\section*{Squeezing spectrum and escape limit of a microresonator}

\paragraph{The result under comment.}
A ring mode pumped below its parametric threshold sends into the bus waveguide a field whose squeezed quadrature has, in units of shot noise, the spectrum
\begin{equation}
S_-(\Omega)=1-\frac{4\eta x}{(1+x)^2+(2\Omega/\kappa)^2},
\qquad S_-(\Omega)>1-\eta ,
\qquad 0<x<1 .
\label{eq:result}
\end{equation}
Here $\Omega$ is the angular sideband frequency, $x$ the parametric gain relative to threshold, $\kappa$ the total decay rate of the mode energy and $\eta$ the fraction of that decay that goes into the bus.

\paragraph{Comment 1: what $\kappa$ counts.}
Without pumping, the energy decays as $e^{-\kappa t}$ and the amplitude as $e^{-\kappa t/2}$. With coupling rate $\kappa_c$ and internal loss rate $\kappa_0$, $\kappa=\kappa_c+\kappa_0$ and $\eta=\kappa_c/\kappa$. The energy response at detuning $\Omega$ is proportional to $1/[(\kappa/2)^2+\Omega^2]$, so its full width at half maximum is $\kappa$. A linewidth $\Delta\nu$ in hertz therefore means $\kappa=2\pi\Delta\nu$. With $\Omega=2\pi f$, the ratio in Eq.~(\ref{eq:result}) is $2\Omega/\kappa=f/(\Delta\nu/2)$.

\paragraph{Comment 2: the model and its equation of motion.}
The setting is a model of a silicon nitride ring. Two undepleted classical pumps create photon pairs in one signal mode $a$ by four-wave mixing. In the frame of the signal mode, which is resonant once its pump-induced shift is included,
\begin{equation}
H=\frac{i\hbar g}{2}\left(a^{\dagger 2}-a^2\right),\qquad g>0 .
\end{equation}
Other mixing processes are left out, and the bus input $b$ and the loss input $c$ are in vacuum. Since $[a,a^{\dagger2}]/2=a^\dagger$,
\begin{equation}
\dot a=-\frac{\kappa}{2}a+g a^\dagger+\sqrt{\kappa_c}\,b+\sqrt{\kappa_0}\,c,
\qquad b_{\rm out}=\sqrt{\kappa_c}\,a-b .
\end{equation}
Define $X=a+a^\dagger$ and $P=-i(a-a^\dagger)$, and likewise for the inputs and the output; vacuum then has unit noise. With $x=g/(\kappa/2)$,
\begin{equation}
\dot P=-\frac{\kappa}{2}(1+x)P+\sqrt{\kappa_c}\,P_b+\sqrt{\kappa_0}\,P_c .
\label{eq:P}
\end{equation}
The equation for $X$ has $1-x$ in place of $1+x$. Its damping vanishes at $x=1$, which is the threshold.

\paragraph{Comment 3: an attempt that is wrong.}
\textbf{The derivation in this comment contains an error, and its result is false.}
With time dependence $e^{-i\Omega t}$, Eq.~(\ref{eq:P}) gives $D\,P=\sqrt{\kappa_c}P_b+\sqrt{\kappa_0}P_c$. Taking $\kappa/2$ out of $D$, the attempt writes
\begin{equation}
D=\frac{\kappa}{2}\left[(1+x)-i\frac{\Omega}{\kappa}\right]
\qquad\textbf{(wrong)}
\label{eq:wrongD}
\end{equation}
and arrives at
\begin{equation}
S_-^{\rm w}(\Omega)=1-\frac{4\eta x}{(1+x)^2+(\Omega/\kappa)^2}
\qquad\textbf{(wrong)} .
\label{eq:wrongS}
\end{equation}
For half threshold, $x=0.5$, a linewidth of 200~MHz, a sideband at 50~MHz and an assumed $\eta=0.8$, this yields $S_-^{\rm w}=0.308$, or 5.11~dB below shot noise. The value is wrong.

\paragraph{Comment 4: the symptom.}
Two checks pass in spite of the error. At $\Omega=0$ the false and the true spectra coincide. At $\eta=1$ the product of squeezed and antisqueezed noise is unity for any scaling of the frequency axis. A count of photons does expose the error, because it fixes that scale.

In the steady state, Eq.~(\ref{eq:P}) and vacuum inputs give
\begin{equation}
0=\frac{d\langle P^2\rangle}{dt}=-\kappa(1+x)\langle P^2\rangle+\kappa ,
\end{equation}
where the last term is fixed by $\langle P^2\rangle=1$ at $x=0$. Hence $\langle P^2\rangle=1/(1+x)$ and, in the same way, $\langle X^2\rangle=1/(1-x)$. From $a^\dagger a=(X^2+P^2-2)/4$, the mean photon number is
\begin{equation}
\bar n=\frac{x^2}{2(1-x^2)} .
\end{equation}
The bus input is vacuum, so photons leave through the bus at the rate $\kappa_c\bar n$.

The output spectra must give the same rate. The antisqueezed spectrum $S_+$ follows from $S_-$ by $x\to-x$, and the same quadrature identity gives the flux
\begin{equation}
\Phi=\int_{-\infty}^{\infty}\frac{d\Omega}{2\pi}\,\frac{S_++S_--2}{4} .
\label{eq:flux}
\end{equation}
With the false spectra, the integral
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\Omega}{2\pi}\,\frac{1}{A^2+(\Omega/\kappa)^2}=\frac{1}{2}\,\frac{\kappa}{A},\qquad A>0,
\end{equation}
leads to
\begin{equation}
\Phi^{\rm w}=\frac{\eta x\kappa}{2}\left(\frac{1}{1-x}-\frac{1}{1+x}\right)=2\kappa_c\bar n .
\end{equation}
In the model ring, 0.168 photons per nanosecond leave through the bus, while the false spectra claim 0.335. The factor of two is the symptom.

\paragraph{Comment 5: the faulty line.}
The fault is in Eq.~(\ref{eq:wrongD}). The term $-i\Omega$ divided by $\kappa/2$ is $-2i\Omega/\kappa$. The attempt divided the damping by the amplitude rate $\kappa/2$ but the frequency by the energy rate $\kappa$.

\paragraph{Comment 6: the mended derivation.}
The correct denominator is
\begin{equation}
D=\frac{\kappa}{2}(1+x)-i\Omega
=\frac{\kappa}{2}\left[(1+x)-i\frac{2\Omega}{\kappa}\right].
\end{equation}
The output quadrature is then
\begin{equation}
P_{\rm out}=\left(\frac{\kappa_c}{D}-1\right)P_b+\frac{\sqrt{\kappa_c\kappa_0}}{D}\,P_c .
\end{equation}
The two inputs are uncorrelated and have unit noise, so the squared moduli add:
\begin{equation}
S_-=\left|\frac{\kappa_c}{D}-1\right|^2+\frac{\kappa_c\kappa_0}{|D|^2}
=1-\frac{2\kappa_c\,{\rm Re}\,D-\kappa_c(\kappa_c+\kappa_0)}{|D|^2} .
\end{equation}
Because $2\,{\rm Re}\,D=\kappa(1+x)$ and $\kappa_c+\kappa_0=\kappa$, the numerator is $\kappa_c\kappa x=\eta\kappa^2x$. Division by
\begin{equation}
|D|^2=\frac{\kappa^2}{4}\left[(1+x)^2+\left(\frac{2\Omega}{\kappa}\right)^2\right]
\end{equation}
gives the spectrum in Eq.~(\ref{eq:result}). The frequency integral is now half as large, and Eq.~(\ref{eq:flux}) returns $\Phi=\kappa_c\bar n$, as the photon count requires.

\paragraph{Comment 7: where the escape limit comes from.}
Subtracting $1-\eta$ from the spectrum leaves
\begin{equation}
S_--(1-\eta)=\eta\,\frac{(1-x)^2+(2\Omega/\kappa)^2}{(1+x)^2+(2\Omega/\kappa)^2}>0 .
\label{eq:limit}
\end{equation}
The right side tends to zero for $\Omega=0$ and $x\to1$. The limit $1-\eta$ is thus approached from above and not reached below threshold. It refers to the field in the bus directly after the ring. Replacing $2\Omega/\kappa$ by $\Omega/\kappa$ leaves the right side positive, so the false spectrum obeys the limit too.

\paragraph{Comment 8: the size of the error.}
With $r=2\Omega/\kappa$, the false result differs from the true one by
\begin{equation}
S_-^{\rm w}-S_-=-\frac{3\eta x r^2}{\left[(1+x)^2+r^2\right]\left[(1+x)^2+r^2/4\right]} .
\end{equation}
The difference is negative at every nonzero sideband frequency: the slip promises too much squeezing. For the model ring, $r=0.500$ and
\begin{center}
\begin{tabular}{lcc}
 & noise / shot noise & dB below shot noise \\
\hline
correct, $2\Omega/\kappa$ & 0.360 & 4.44 \\
wrong, $\Omega/\kappa$ & 0.308 & 5.11 \\
escape limit, $1-\eta$ & 0.200 & 6.99
\end{tabular}
\end{center}
The slip understates the noise by 0.0519 shot-noise units, which is 14.4\,\% of the correct value, and overstates the squeezing by 0.676~dB.

The false spectrum starts from the same value as the true one at zero frequency and then runs below it, with the widest gap near 210~MHz; both stay above the escape limit. The plot shows the squeezed noise against the sideband frequency $f=\Omega/2\pi$ for the model ring, with $x=0.5$, $\eta=0.8$ and a linewidth of 200~MHz held fixed.

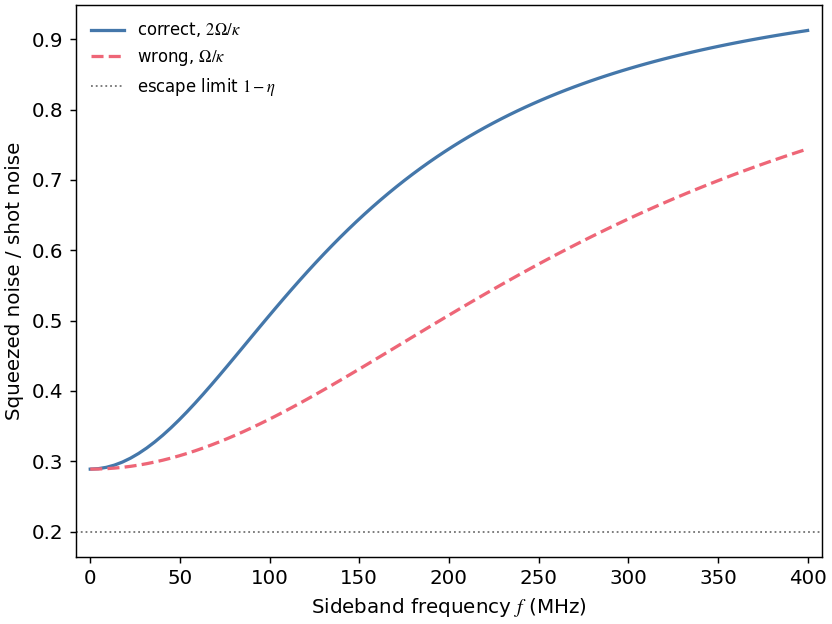

